## Statement

A gas containing CF$_4$ passes in steady flow through an isothermal burner zone, where CF$_4$ is destroyed by a first-order reaction with rate coefficient $k>0$. Let $T$ be the residence time of a molecule in the zone, with mean $\tau$ and variance $s^2$. Let $p$ be the surviving fraction, that is, the molar flow of CF$_4$ leaving the zone divided by the molar flow entering it. The destruction efficiency is $1-p$.

**Plug-flow bound.** For every residence-time distribution with finite mean $\tau$,

$$p\ \ge\ e^{-k\tau},$$

with equality if and only if all molecules have the same residence time $\tau$.

**Variance correction.** If the third moment of $T$ is finite as well,

$$\ln p=-k\tau+\frac{k^2s^2}{2}+R .$$

For a narrow distribution of fixed, bounded shape, $R$ is of order $(ks)^3$, and its leading term is $-k^3\kappa_3/6$, where $\kappa_3=\langle (T-\tau)^3\rangle$ is the third cumulant. "Narrow" means that $ks$ is small: the spread is compared with the reaction time $1/k$.

## Premises and conventions

1. The flow is steady, and the destruction of CF$_4$ does not alter it.
2. Temperature and co-reactant concentrations are uniform and constant in the zone, so that $k$ is the same for every CF$_4$ molecule at every place and time. CF$_4$ is not formed again.
3. All CF$_4$ passes through the zone, and it reacts nowhere else.
4. $T$ is the total time that a molecule would spend in the zone if it did not react. An inert tracer with the same transport as CF$_4$ has the same distribution of $T$.

Angle brackets denote the average over this distribution. If a tracer pulse of amount $n_0$ enters at time zero and leaves with molar flow $\dot n(t)$, the density of $T$ is $E(t)=\dot n(t)/n_0$, and

$$\int_0^\infty E\,dt=1,\qquad \tau=\int_0^\infty tE\,dt,\qquad s^2=\int_0^\infty (t-\tau)^2E\,dt .$$

## Proof of the bound

**Survival as an average.** Consider molecules that stay for a time $t$. By premise 2 their surviving fraction $q$ obeys $dq/dt'=-kq$ with $q(0)=1$, whatever path they take and however they mix with other gas. Hence $q(t)=e^{-kt}$. Averaging over the residence times gives

$$p=\langle e^{-kT}\rangle=\int_0^\infty E(t)\,e^{-kt}\,dt .$$

**Tangent inequality.** The function $f(y)=e^{-y}-1+y$ has $f(0)=0$ and $f'(y)=1-e^{-y}$. This derivative is negative for $y<0$ and positive for $y>0$. Therefore $e^{-y}\ge 1-y$, with equality only at $y=0$.

Put $y=k(T-\tau)$ and multiply by $e^{-k\tau}$:

$$e^{-kT}\ \ge\ e^{-k\tau}\left[1-k(T-\tau)\right].$$

Now average. Since $\langle T-\tau\rangle=0$, the right side becomes $e^{-k\tau}$, which proves the bound. Equality of the averages requires equality for all residence times except a set of probability zero, hence $T=\tau$. This is plug flow.

## Proof of the variance correction

**The logarithm and its derivatives.** For $0\le u\le k$ define

$$M(u)=\langle e^{-uT}\rangle,\qquad K(u)=\ln M(u),$$

so that $K(0)=0$ and $K(k)=\ln p$. For $j\le 3$ the quantity $T^je^{-uT}$ is at most $T^j$, whose average is finite. Dominated convergence then permits three differentiations under the average:

$$M^{(j)}(u)=(-1)^j\langle T^je^{-uT}\rangle .$$

Introduce the weighted moments

$$a_j(u)=\frac{\langle T^je^{-uT}\rangle}{M(u)} .$$

They are the moments of a probability distribution in which each residence time has been reweighted by $e^{-uT}$. Differentiating $\ln M$ gives

$$K'=\frac{M'}{M}=-a_1,$$

$$K''=\frac{M''}{M}-\left(\frac{M'}{M}\right)^2=a_2-a_1^2,$$

$$K'''=\frac{M'''}{M}-\frac{3M'M''}{M^2}+2\left(\frac{M'}{M}\right)^3=-\left(a_3-3a_1a_2+2a_1^3\right)=-\mu_3(u).$$

Here $\mu_3(u)$ is the third central moment of the reweighted distribution, as expansion of $(T-a_1)^3$ confirms. At $u=0$ the weights are equal, so

$$K'(0)=-\tau,\qquad K''(0)=s^2,\qquad K'''(0)=-\kappa_3 .$$

**Taylor's theorem.** With the remainder in integral form,

$$\ln p=-k\tau+\frac{k^2s^2}{2}+R,\qquad R=-\frac12\int_0^k (k-u)^2\mu_3(u)\,du .$$

**Size of the remainder.** Suppose that all residence times lie in an interval of width $w$. The reweighted distribution lies in the same interval. Its variance is at most its mean square distance from the midpoint, hence at most $w^2/4$. Since $|T-a_1|\le w$, it follows that $|\mu_3(u)|\le w\cdot w^2/4$, and

$$|R|\le\frac{w^3}{8}\int_0^k(k-u)^2du=\frac{(kw)^3}{24}.$$

**Narrow limit.** Write $T=\tau+sZ$, where $Z$ has a fixed bounded distribution with mean 0 and variance 1. Then

$$\ln p=-k\tau+g(ks),\qquad g(a)=\ln\langle e^{-aZ}\rangle .$$

The derivatives found above, applied to $Z$, give $g(0)=g'(0)=0$, $g''(0)=1$ and $g'''(0)=-\langle Z^3\rangle$. As $g'''$ is continuous,

$$\frac{R}{(ks)^3}\ \to\ -\frac{\langle Z^3\rangle}{6}\qquad (ks\to0).$$

Because $\kappa_3=s^3\langle Z^3\rangle$, the leading term of $R$ is $-k^3\kappa_3/6$ when $\kappa_3\ne0$. If $\kappa_3=0$, $R$ vanishes faster than $(ks)^3$. This completes the proof.

## Consequences

**Rate coefficient from a survival measurement.** Taking logarithms in the bound gives $-\ln p/\tau\le k$. A rate coefficient evaluated under the assumption of plug flow is therefore too low whenever the residence times differ.

**Limit of the truncated formula.** The exact slope $K'(u)=-a_1(u)$ is never positive, so $p$ cannot rise with $k$. The truncated expression $-k\tau+k^2s^2/2$ has slope $-\tau+ks^2$ in $k$, which is positive for $k>\tau/s^2$. In that range its trend is wrong.

**Mean residence time for a target.** Let the relative spread $r=s/\tau$ be fixed, let $p_*$ be the target survival, and put $x=k\tau$ and $L=-\ln p_*$. Without $R$, the condition is

$$x-\frac{r^2x^2}{2}=L .$$

For $2r^2L\le1$, the root that tends to $L$ as $r\to0$ is

$$x=\frac{1-\sqrt{1-2r^2L}}{r^2}.$$

## Numerical illustration: a tracer-tested CF$_4$ burner

Consider a model burner whose tracer test gives a mean residence time $\tau=$ 0.8 s and a relative spread $r=$ 10 percent. The rate coefficient is assumed to be $k=$ 6 s$^{-1}$. Hence $k\tau=$ 4.80 and $ks=$ 0.480.

To evaluate $R$, the shape of the tracer curve is assumed to be a gamma distribution,

$$E(t)=\frac{t^{N-1}e^{-t/\theta}}{\Gamma(N)\,\theta^N},\qquad N=\frac1{r^2},\qquad \theta=r^2\tau .$$

Its mean is $N\theta=\tau$ and its variance is $N\theta^2=r^2\tau^2=s^2$, as required. The factor $e^{-ut}$ replaces $1/\theta$ by $1/\theta+u$ in the exponential, so the gamma integral gives

$$M(u)=(1+u\theta)^{-N},\qquad p=(1+r^2k\tau)^{-1/r^2}.$$

Three derivatives of $K(u)=-N\ln(1+u\theta)$ yield

$$\mu_3(u)=\frac{2N\theta^3}{(1+u\theta)^3}.$$

This is positive and decreases from $\mu_3(0)=2r^4\tau^3$. The integral for $R$ therefore satisfies

$$-\frac{r^4(k\tau)^3}{3}\le R\le0 .$$

This bracket holds although the gamma distribution has no finite width $w$. The results are:

| Evaluation | $\ln p$ | $p$ in percent |
|---|---:|---:|
| Plug-flow bound | -4.80000 | 0.8230 |
| With variance correction | -4.68480 | 0.9235 |
| Full gamma distribution | -4.68836 | 0.9202 |

The variance correction multiplies the plug-flow survival by 1.122. The remainder is $R=$ −0.00356, inside the bracket whose lower end is −0.00369.

The plug-flow bound and the variance correction are compared with the full gamma distribution by plotting $\ln p$ against $k\tau$, with the relative spread held at 40 percent, four times that of the model burner, to make the differences visible. The corrected curve follows the full result at small $k\tau$ but turns upward at $k\tau=1/r^2=$ 6.25, while the full result keeps falling and stays above the plug-flow bound.

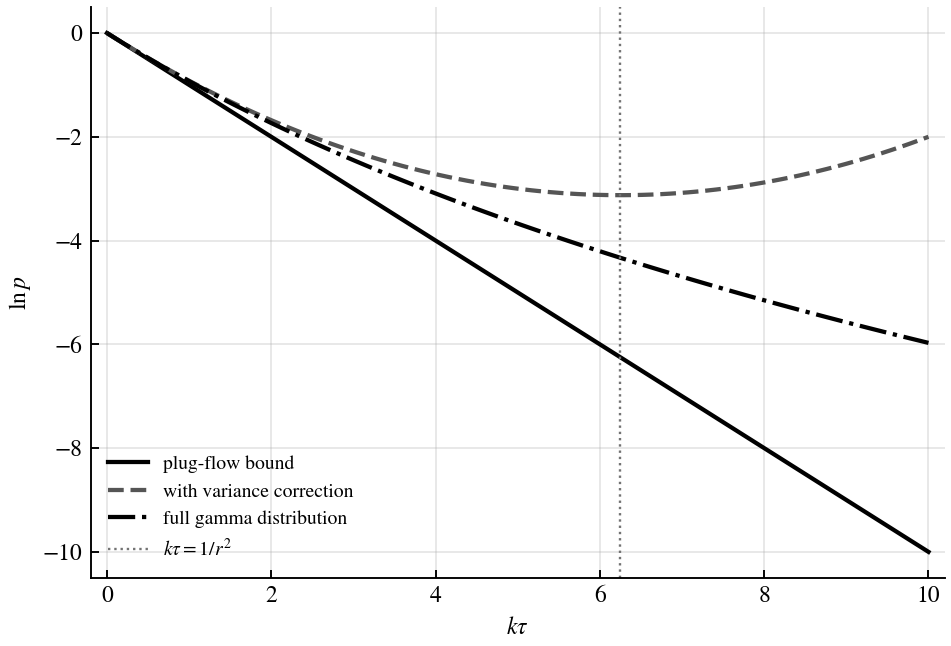

Suppose the burner must bring the survival down to the plug-flow value in the first row, at the same $k$ and $r$. Then $L=$ 4.80, and the sizing formula gives $k\tau=$ 4.921, or a mean residence time of 0.8202 s. This is 2.52 percent longer than the original one. Since $R\le0$ for the gamma distribution, its survival at the new residence time does not exceed the target; it is 0.8198 percent.